Dear colleague,

Which way, and how far, does the $K=3$ doublet in the ground state of CH₃D move if you change $J$, the $\Delta k=3$ coupling or the isotopes? I will answer for a model, first by reasoning and then by diagonalisation.

**The dependence on J**

Energies are frequencies and angular momenta are in units of $\hbar$. Let $k$ be the projection of the angular momentum on the threefold axis $z$, and $K=|k|$. The vibrational label $l$ is $0$ in an $A_1$ state and $\pm1$ in an $E$ state, signed so that a threefold rotation multiplies $|k,l\rangle$ by $e^{2\pi i(k-l)/3}$.

When $k-l$ is a multiple of 3, the pair $|k,l\rangle$, $|-k,-l\rangle$ with $K=n>0$ forms one $A_1$ and one $A_2$ level, split by twice their coupling. I choose ladder operators with $\langle k+1|J_+|k\rangle=\sqrt{(J-k)(J+k+1)}$ and $J_-=J_+^\dagger$. The rotational operator of lowest degree that bridges the difference $2n$ in $k$ is $J_+^{2n}$, and multiplying its steps gives

$$\langle n|J_+^{2n}|-n\rangle=\frac{(J+n)!}{(J-n)!}\equiv P_n .$$

In leading order the splitting therefore follows $P_1=J(J+1)$ for $kl=+1$, $P_2=(J+2)!/(J-2)!$ for $kl=-2$, and $P_3$ for your $K=3$ levels with $l=0$.

**The coefficient for K = 3**

With $xz$ a mirror plane and $A$ the axial rotational constant, my model Hamiltonian is

$$H=BJ(J+1)+(A-B)J_z^2+\epsilon\,[J_z,\,J_+^3+J_-^3]_+ +h_3\,(J_+^6+J_-^6),$$

where $[\ ,\ ]_+$ is the anticommutator. The reflection acts as a half-turn about $y$, taking $|k\rangle$ to $(-1)^{J-k}|-k\rangle$. Of the two states $|\pm\rangle=(|3\rangle\pm|-3\rangle)/\sqrt2$, it is thus $|-\rangle$ that shares the species of $|0\rangle$: $A_1$ for even $J$, $A_2$ for odd $J$.

The $h_3$ term shifts $|\pm\rangle$ by $\pm h_3P_3$. The $\epsilon$ term has elements $\langle\pm3|H|0\rangle=\pm3\epsilon\sqrt{P_3}$, which cancel for $|+\rangle$ and add to $3\epsilon\sqrt{2P_3}$ for $|-\rangle$. Across the gap $9(A-B)$ this shifts $|-\rangle$ by $2\epsilon^2P_3/(A-B)$. Coupling to $K=6$ shifts both components equally in second order.

Provided the couplings between different $K$ are small against the gaps they bridge, to first order in $h_3$ and second order in $\epsilon$,

$$\Delta\equiv E_+-E_-=2(h_3-s)\frac{(J+3)!}{(J-3)!},\qquad s=\frac{\epsilon^2}{A-B}.$$

**The reference model**

Take a regular tetrahedron around carbon, with an assumed bond length $r$ of 1.1 Å, three atoms of mass $m$ and an axial atom of mass $m+d$. With $M=m_{\rm C}+4m$, the moments about the centre of mass are

$$I_z=\tfrac83mr^2,\qquad I_x=I_z+\frac{Md}{M+d}\,r^2 ,$$

and $A=h/(8\pi^2I_z)$, $B=h/(8\pi^2I_x)$, with $h$ Planck's constant. The masses of H, D, T and C are 1.007825, 2.014102, 3.016049 and 12 amu. For CH₃D this gives $A-B$ = 40.5 GHz.

I assume $\epsilon$ = 1 MHz and $h_3$ = 40 Hz, so every result below is the model's. Then $s$ = 24.7 Hz, and at $J$ = 10 the splitting is 37.8 MHz, with $|-\rangle$, here $A_1$, the lower component.

**Predictions**

At fixed $J$ and $h_3$, a change $\delta s$ gives

$$\frac{\delta\Delta}{\Delta}=-\rho\,\frac{\delta s}{s},\qquad \rho=\frac{s}{h_3-s},$$

with $\rho$ = 1.61 at the reference point.

1. **Raise $J$.** One step multiplies $\Delta$ by $(J+4)/(J-2)$, here 1.75. The species alternate, so $A_1$ becomes the upper level. Since $P_3$ is of sixth degree in $J$, doubling $J$ has a much larger effect, a factor of 58.8.

2. **Reverse the sign of $\epsilon$.** Nothing moves. The phase change $|k\rangle\to e^{i\pi k/3}|k\rangle$ reverses the $\epsilon$ term and preserves the others, so the eigenvalues stay the same.

3. **Strengthen $\epsilon$.** The $K=0$ level lies below the doublet and pushes its lower component upward, so the doublet closes. A rise of 10% in $\epsilon$ raises $s$ by 21% and lowers $\Delta$ by 34%. The splitting vanishes at $\epsilon=\sqrt{h_3(A-B)}$ = 1.27 MHz. A rise of 50% passes that point and inverts the doublet.

4. **Replace D by T, holding $\epsilon$ and $h_3$ fixed.** The heavier axial atom leaves $A$ unchanged and lowers $B$, widening $A-B$ to 62.0 GHz. The push from $K=0$ weakens: $s$ falls by 35%, and the doublet opens by 56%.

5. **Interchange H and D, again holding $\epsilon$ and $h_3$ fixed.** In CHD₃ the mass difference $d$ is negative and $A-B$ = −19.1 GHz. Now $K=0$ lies above the doublet and pushes $|-\rangle$ downward. The two contributions add, with $s$ = −52.3 Hz, and $\Delta$ grows by a factor of 6.03.

**Calculation**

I diagonalised $H$ among all states with $k$ a multiple of 3 and $|k|\le J$, separately for each species. Each row makes one change from the reference.

| Change | $\Delta$, formula (MHz) | $\Delta$, diagonalised (MHz) | Diagonalised, relative to reference |
|---|---|---|---|
| None | 37.81 | 37.81 | 1 |
| $J$ = 11 | 66.17 | 66.17 | 1.75 |
| $J$ = 20 | 2224 | 2225 | 58.8 |
| $\epsilon\to-\epsilon$ | 37.81 | 37.81 | 1 |
| $\epsilon$ up 10% | 24.99 | 25.00 | 0.661 |
| $\epsilon$ up 50% | −38.48 | −38.46 | −1.02 |
| CH₃T masses | 59.00 | 59.00 | 1.56 |
| CHD₃ masses | 228.2 | 228.1 | 6.03 |

Every predicted sign holds, and the two columns of splittings agree within 1%.

The plot compares the formula for $\Delta$ (curves) with the diagonalised values (points) for the three sets of masses, as a function of $\epsilon$ at $J$ = 10 and $h_3$ = 40 Hz. All three curves start from $2h_3P_3$ = 98.8 MHz. With $K=0$ below the doublet the splitting falls, passing through zero at 1.27 MHz for CH₃D and more slowly for CH₃T, whereas in CHD₃, with $K=0$ above, it grows.

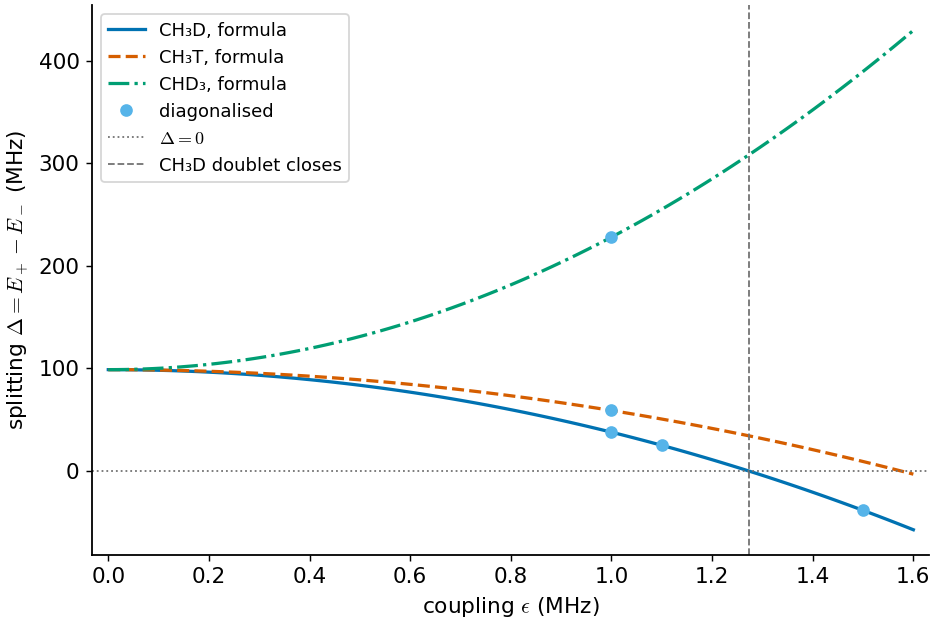

Because $h_3$ and $s$ multiply the same $P_3$, at this order your $K=3$ splittings at different $J$ fix the difference $h_3-s$ without separating its parts. A model with $\epsilon=0$ and $h_3$ = 15.3 Hz reproduces the first three rows within 1% as well.